\section*{The $\gamma$ function of Gaussian clouds and the Klopman--Ohno form}

\textbf{Premises and conventions.} In self-consistent-charge tight binding, atom $A$ carries a net charge $q_A$, spread over a rigid spherical cloud $\rho_A$ that is normalised to one. For clouds that interact through the unscreened Coulomb law, the energy of second order in the charges is
\begin{equation}
E_2=\frac12\sum_{A,B}q_Aq_B\,\gamma_{AB},\qquad
\gamma_{AB}(R)=\iint\frac{\rho_A(\mathbf r)\,\rho_B(\mathbf r')}{|\mathbf r-\mathbf r'-\mathbf R|}\,d^3r\,d^3r' .
\label{eq:def}
\end{equation}
Here $\mathbf R$ points from atom $A$ to atom $B$, and each cloud is referred to its own centre. The sum includes the terms $A=B$, for which $R=0$. The Hubbard parameter $U_A>0$ is the second derivative of the energy of the isolated atom with respect to its charge, and we require $E_2$ to reproduce it. Formulas are in Hartree atomic units; numerical results are converted to eV and \AA.

\subsection*{Problem 1. Reduction to a single integral}

Take Gaussian clouds with standard deviation $s_A$ along each Cartesian axis,
\begin{equation}
\rho_A(\mathbf r)=(2\pi s_A^2)^{-3/2}\exp\left(-\frac{r^2}{2s_A^2}\right).
\label{eq:cloud}
\end{equation}
Find the transform $\tilde\rho_A(\mathbf k)=\int\rho_A(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$ and reduce their interaction $\gamma^{\mathrm G}_{AB}$ to an integral over $k=|\mathbf k|$.

\textbf{Solution.} The cloud is a product of three normalised one-dimensional Gaussians. Completing the square in the $x$ integral gives the factor $\exp(-k_x^2s_A^2/2)$, and likewise for $y$ and $z$. Hence
\begin{equation}
\tilde\rho_A(k)=e^{-k^2s_A^2/2},
\end{equation}
and $\tilde\rho_A(0)=1$ confirms the normalisation. The Coulomb kernel $1/r$ has the transform $4\pi/k^2$. Inserting its Fourier representation into \eqref{eq:def} separates the integrals over $\mathbf r$ and $\mathbf r'$. Both transforms are real and even, so
\begin{equation}
\gamma^{\mathrm G}_{AB}(R)=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,\tilde\rho_A(k)\,\tilde\rho_B(k)\,e^{-i\mathbf k\cdot\mathbf R}.
\label{eq:fourier}
\end{equation}
The integral over the directions of $\mathbf k$ gives $4\pi\sin(kR)/(kR)$, and the factor $k^2$ of the volume element cancels the denominator:
\begin{equation}
\gamma^{\mathrm G}_{AB}(R)=\frac{2}{\pi}\int_0^\infty e^{-k^2(s_A^2+s_B^2)/2}\,\frac{\sin kR}{kR}\,dk .
\label{eq:radial}
\end{equation}

\subsection*{Problem 2. The closed form}

Evaluate \eqref{eq:radial} and find its behaviour at small $R$.

\textbf{Solution.} Define
\begin{equation}
C=\frac{1}{\sqrt{2(s_A^2+s_B^2)}},
\label{eq:C}
\end{equation}
so that the exponential in \eqref{eq:radial} becomes $e^{-k^2/(4C^2)}$. Put $J(R)=R\,\gamma^{\mathrm G}_{AB}(R)$. The differentiated integrand is bounded by this integrable Gaussian, so we may differentiate under the integral sign:
\begin{equation}
\frac{dJ}{dR}=\frac{2}{\pi}\int_0^\infty e^{-k^2/(4C^2)}\cos kR\,dk=\frac{2C}{\sqrt\pi}\,e^{-C^2R^2}.
\end{equation}
With $J(0)=0$ and $\operatorname{erf}x=(2/\sqrt\pi)\int_0^xe^{-t^2}dt$, integration yields
\begin{equation}
\gamma^{\mathrm G}_{AB}(R)=\frac{\operatorname{erf}(CR)}{R}.
\label{eq:gauss}
\end{equation}
Expanding $e^{-t^2}$ and integrating term by term gives
\begin{equation}
\gamma^{\mathrm G}_{AB}(R)=\frac{2C}{\sqrt\pi}\left[1-\frac{C^2R^2}{3}+O(C^4R^4)\right].
\label{eq:small}
\end{equation}
The interaction is therefore finite at $R=0$ and starts with zero slope.

\subsection*{Problem 3. Widths from the Hubbard parameters}

Determine $s_A$ and the full width at half maximum $w_A$ of the cloud from $U_A$. Express $C$ and the contact value $\eta_{\mathrm G}=\gamma^{\mathrm G}_{AB}(0)$ through $U_A$ and $U_B$.

\textbf{Solution.} For an isolated atom $E_2=q_A^2\gamma_{AA}(0)/2$, so the required curvature means $\gamma_{AA}(0)=U_A$. For equal widths \eqref{eq:C} gives $C=1/(2s_A)$, and \eqref{eq:small} gives $\gamma^{\mathrm G}_{AA}(0)=1/(\sqrt\pi\,s_A)$. Thus
\begin{equation}
s_A=\frac{1}{\sqrt\pi\,U_A}.
\label{eq:s}
\end{equation}
The density \eqref{eq:cloud} falls to half its central value at $r=s_A\sqrt{2\ln2}$. The full width is twice this radius:
\begin{equation}
w_A=s_A\sqrt{8\ln2}=\sqrt{\frac{8\ln2}{\pi}}\;\frac{1}{U_A}\approx 1.329\,/\,U_A .
\label{eq:fwhm}
\end{equation}
A larger Hubbard parameter thus means a narrower cloud. Substituting \eqref{eq:s} into \eqref{eq:C} gives
\begin{equation}
C=\frac{\sqrt\pi}{2}\,\eta_{\mathrm G},\qquad
\frac{1}{\eta_{\mathrm G}^2}=\frac12\left(\frac{1}{U_A^2}+\frac{1}{U_B^2}\right).
\label{eq:etaG}
\end{equation}

\subsection*{Problem 4. The approach to the point-charge law}

Define the Klopman--Ohno function, with the harmonic mean of the Hubbard parameters, by
\begin{equation}
\gamma^{\mathrm{KO}}_{AB}(R)=\frac{1}{\sqrt{R^2+\eta^{-2}}},\qquad
\frac1\eta=\frac12\left(\frac1{U_A}+\frac1{U_B}\right).
\label{eq:KO}
\end{equation}
It satisfies $\gamma^{\mathrm{KO}}_{AA}(0)=U_A$ and may replace $\gamma^{\mathrm G}_{AB}$ in $E_2$. Find the leading deviation of each function from $1/R$ at large $R$.

\textbf{Solution.} With $\operatorname{erfc}x=1-\operatorname{erf}x$, the Gaussian deviation is $-\operatorname{erfc}(CR)/R$. For $x>0$, write $e^{-t^2}=(2te^{-t^2})/(2t)$ and integrate by parts:
\begin{equation}
\operatorname{erfc}x=\frac{e^{-x^2}}{\sqrt\pi\,x}-\frac{1}{\sqrt\pi}\int_x^\infty\frac{e^{-t^2}}{t^2}\,dt .
\end{equation}
The remaining integral is positive. Since $1/t^2<t/x^3$ for $t>x$, it is smaller than $e^{-x^2}/(2x^3)$. Setting $x=CR$, we obtain
\begin{equation}
\gamma^{\mathrm G}_{AB}-\frac1R=-\frac{e^{-C^2R^2}}{\sqrt\pi\,CR^2}\,(1-\theta),\qquad 0<\theta<\frac{1}{2C^2R^2}.
\label{eq:tailG}
\end{equation}
For the Klopman--Ohno function, factor out $1/R$ and expand $[1+(\eta R)^{-2}]^{-1/2}$ in the binomial series, which converges for $\eta R>1$ and diverges for $\eta R<1$:
\begin{equation}
\gamma^{\mathrm{KO}}_{AB}-\frac1R=-\frac{1}{2\eta^2R^3}+\frac{3}{8\eta^4R^5}-\cdots .
\label{eq:tailKO}
\end{equation}
Both functions approach $1/R$ from below. The deviation \eqref{eq:tailG} decays as a Gaussian, whereas \eqref{eq:tailKO} decays algebraically, as $R^{-3}$. Their ratio behaves as $2\eta^2Re^{-C^2R^2}/(\sqrt\pi\,C)$ and tends to zero.

\subsection*{Problem 5. Which function is larger?}

(a) Compare the two contact values. (b) For $U_A=U_B=U$, prove that $\gamma^{\mathrm G}>\gamma^{\mathrm{KO}}$ at every $R>0$.

\textbf{Solution.} (a) The contact value of \eqref{eq:KO} is $\eta$. From \eqref{eq:etaG} and \eqref{eq:KO},
\begin{equation}
\frac{1}{\eta_{\mathrm G}^2}-\frac{1}{\eta^2}=\frac14\left(\frac1{U_A}-\frac1{U_B}\right)^2 .
\label{eq:contact}
\end{equation}
Hence $\eta_{\mathrm G}=\eta$ for equal Hubbard parameters, and $\eta_{\mathrm G}<\eta$ for unequal ones.

(b) Now $\eta_{\mathrm G}=\eta=U$. With $x=UR$, define
\begin{equation}
D(x)=R\left(\gamma^{\mathrm G}-\gamma^{\mathrm{KO}}\right)=\operatorname{erf}\left(\frac{\sqrt\pi\,x}{2}\right)-\frac{x}{\sqrt{1+x^2}} .
\end{equation}
This function vanishes at $x=0$ and as $x\to\infty$. Its derivative is
\begin{equation}
D'(x)=e^{-\pi x^2/4}-(1+x^2)^{-3/2}.
\end{equation}
Comparing the logarithms of the two terms shows that $D'$ has the sign of
\begin{equation}
f(t)=\frac32\ln(1+t)-\frac{\pi t}{4},\qquad t=x^2 .
\end{equation}
The function $f$ is strictly concave, with $f(0)=0$, $f'(0)=3/2-\pi/4>0$ and $f\to-\infty$ as $t\to\infty$. It therefore changes sign once for $t>0$, from positive to negative. So $D$ rises from zero to a single maximum and then falls towards zero, which proves $D>0$ for every $x>0$.

\subsection*{Problem 6. The C--H pair in methane}

Model methane as a regular tetrahedron of hydrogen atoms with carbon at the centre. Take the assumed parameters $U_{\mathrm C}=10$ eV, $U_{\mathrm H}=12$ eV and $R_{\mathrm{CH}}=1.1$ \AA; all numerical results below belong to this model. (a) Find the cloud widths and both values of $\gamma_{\mathrm{CH}}$. (b) At what C--H separation does each function come within the fraction $\delta=0.01$ of $1/R$?

\textbf{Solution.} (a) In atomic units, $U_{\mathrm C}=0.3675$, $U_{\mathrm H}=0.4410$ and $R_{\mathrm{CH}}=2.079$. Equations \eqref{eq:s} and \eqref{eq:fwhm} give $s_{\mathrm C}=0.812$ \AA\ and $w_{\mathrm C}=1.91$ \AA\ for carbon, and $s_{\mathrm H}=0.677$ \AA\ and $w_{\mathrm H}=1.59$ \AA\ for hydrogen. The sum of the two half widths, 1.75 \AA, exceeds the bond length, so the half-maximum spheres overlap.

The contact values are $\eta_{\mathrm G}=10.86$ eV and $\eta=10.91$ eV, in the order required by \eqref{eq:contact}. The dimensionless distances are $CR_{\mathrm{CH}}=0.7355$ and $\eta R_{\mathrm{CH}}=0.8334$. The latter is below one, so the series \eqref{eq:tailKO} diverges at the bond length. The closed forms \eqref{eq:gauss} and \eqref{eq:KO} give
\begin{equation}
\gamma^{\mathrm G}_{\mathrm{CH}}=9.186\ \text{eV},\qquad
\gamma^{\mathrm{KO}}_{\mathrm{CH}}=8.381\ \text{eV},
\end{equation}
compared with $1/R_{\mathrm{CH}}=13.09$ eV for point charges. The Gaussian value exceeds the Klopman--Ohno value by 9.6\,\%. This order is the reverse of that at contact, so the curves cross in between; solving numerically gives a crossing at 0.17 \AA.

(b) The relative deviation $1-R\gamma$ equals $\operatorname{erfc}(CR)$ for the Gaussian clouds and $1-\eta R/\sqrt{1+\eta^2R^2}$ for the Klopman--Ohno function. Both decrease monotonically with $R$. Setting each equal to $\delta$ gives
\begin{equation}
R_{\mathrm G}=\frac{x_\delta}{C}=2.72\ \text{\AA},\qquad
R_{\mathrm{KO}}=\frac{1-\delta}{\eta\sqrt{\delta(2-\delta)}}=9.26\ \text{\AA},
\end{equation}
where $x_\delta=1.821$ solves $\operatorname{erfc}x_\delta=\delta$. The algebraic tail thus needs 3.4 times the separation to meet the same tolerance.

The Gaussian curve levels off at one much sooner than the Klopman--Ohno curve in the plot of $R\,\gamma_{\mathrm{CH}}$, the ratio to the point-charge law, against $R$ at fixed $U_{\mathrm C}=10$ eV and $U_{\mathrm H}=12$ eV. At the bond length both are still well below one, at 0.70 and 0.64 respectively. They cross the line $1-\delta$ at the marked separations $R_{\mathrm G}$ and $R_{\mathrm{KO}}$.

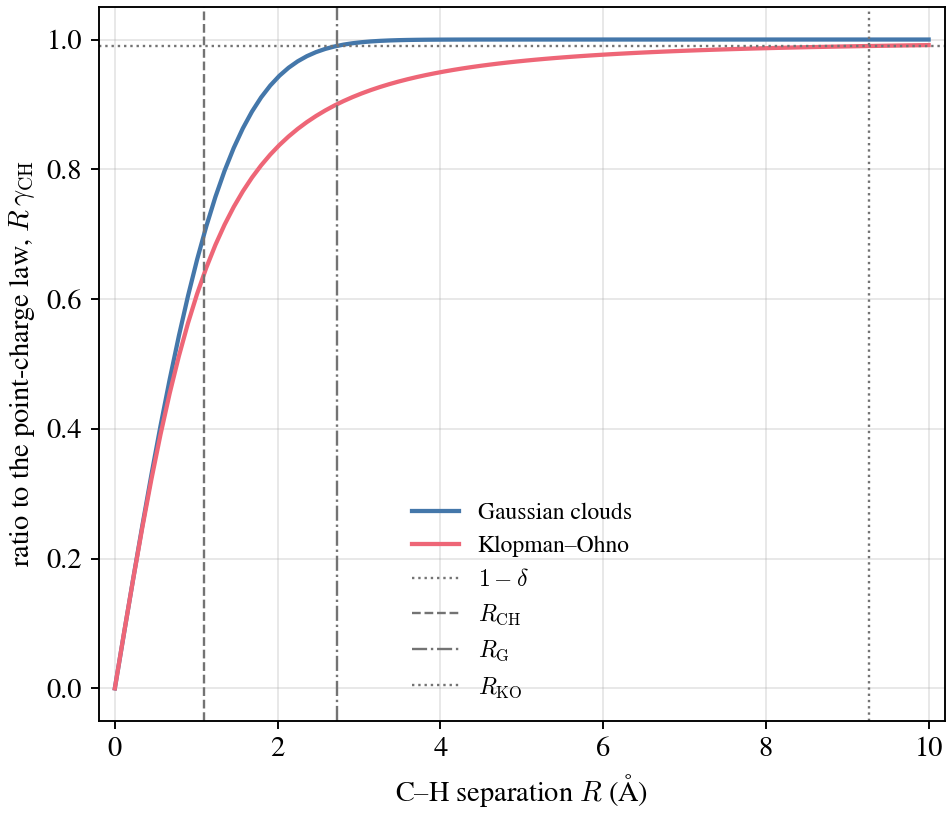

\subsection*{Problem 7. The energy of polarising the four C--H bonds}

In the same model, give each hydrogen atom an assumed charge $q=0.1$ and carbon the charge $-4q$. Calculate $E_2$ with both functions, and account for the difference.

\textbf{Solution.} Place the hydrogen atoms at $R_{\mathrm{CH}}/\sqrt3$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Every H--H distance is then $R_{\mathrm{HH}}=\sqrt{8/3}\,R_{\mathrm{CH}}=1.80$ \AA. With $\eta_{\mathrm G}=\eta=U_{\mathrm H}$, the interactions at this distance are
\begin{equation}
\gamma^{\mathrm G}_{\mathrm{HH}}=7.530\ \text{eV},\qquad
\gamma^{\mathrm{KO}}_{\mathrm{HH}}=6.666\ \text{eV},
\end{equation}
in the order proved in Problem 5(b).

The double sum in \eqref{eq:def} contains the on-site terms $16q^2U_{\mathrm C}$ and $4q^2U_{\mathrm H}$. Each pair of different atoms occurs twice, so the four C--H pairs contribute $-32q^2\gamma_{\mathrm{CH}}$ and the six H--H pairs contribute $12q^2\gamma_{\mathrm{HH}}$. Therefore
\begin{equation}
E_2=2q^2K,\qquad K=4U_{\mathrm C}+U_{\mathrm H}+3\gamma_{\mathrm{HH}}-8\gamma_{\mathrm{CH}} .
\label{eq:K}
\end{equation}
For Gaussian clouds the sign is known in advance. Let $\tilde n(\mathbf k)$ be the transform of the total charge density of the five clouds. Summing \eqref{eq:fourier} over the atoms gives
\begin{equation}
E_2^{\mathrm G}=\int\frac{d^3k}{(2\pi)^3}\,\frac{2\pi}{k^2}\,|\tilde n(\mathbf k)|^2>0 .
\end{equation}
Evaluating \eqref{eq:K} yields $K^{\mathrm G}=1.10$ eV and $K^{\mathrm{KO}}=4.95$ eV, and hence
\begin{equation}
E_2^{\mathrm G}=22.0\ \text{meV},\qquad E_2^{\mathrm{KO}}=99.1\ \text{meV}.
\end{equation}
The on-site terms are the same for both functions, so the difference comes from the pair terms:
\begin{equation}
K^{\mathrm{KO}}-K^{\mathrm G}=8\left(\gamma^{\mathrm G}_{\mathrm{CH}}-\gamma^{\mathrm{KO}}_{\mathrm{CH}}\right)-3\left(\gamma^{\mathrm G}_{\mathrm{HH}}-\gamma^{\mathrm{KO}}_{\mathrm{HH}}\right)=3.85\ \text{eV}.
\end{equation}
This exceeds $K^{\mathrm G}$ itself, which is the remainder of a near cancellation: its positive terms add up to 74.59 eV, and the C--H attraction subtracts 73.49 eV. With identical Hubbard parameters, geometry and charges, the Klopman--Ohno function thus gives this model of methane a second-order energy 4.5 times that of the Gaussian clouds, although the two values of $\gamma_{\mathrm{CH}}$ differ by 9.6\,\%.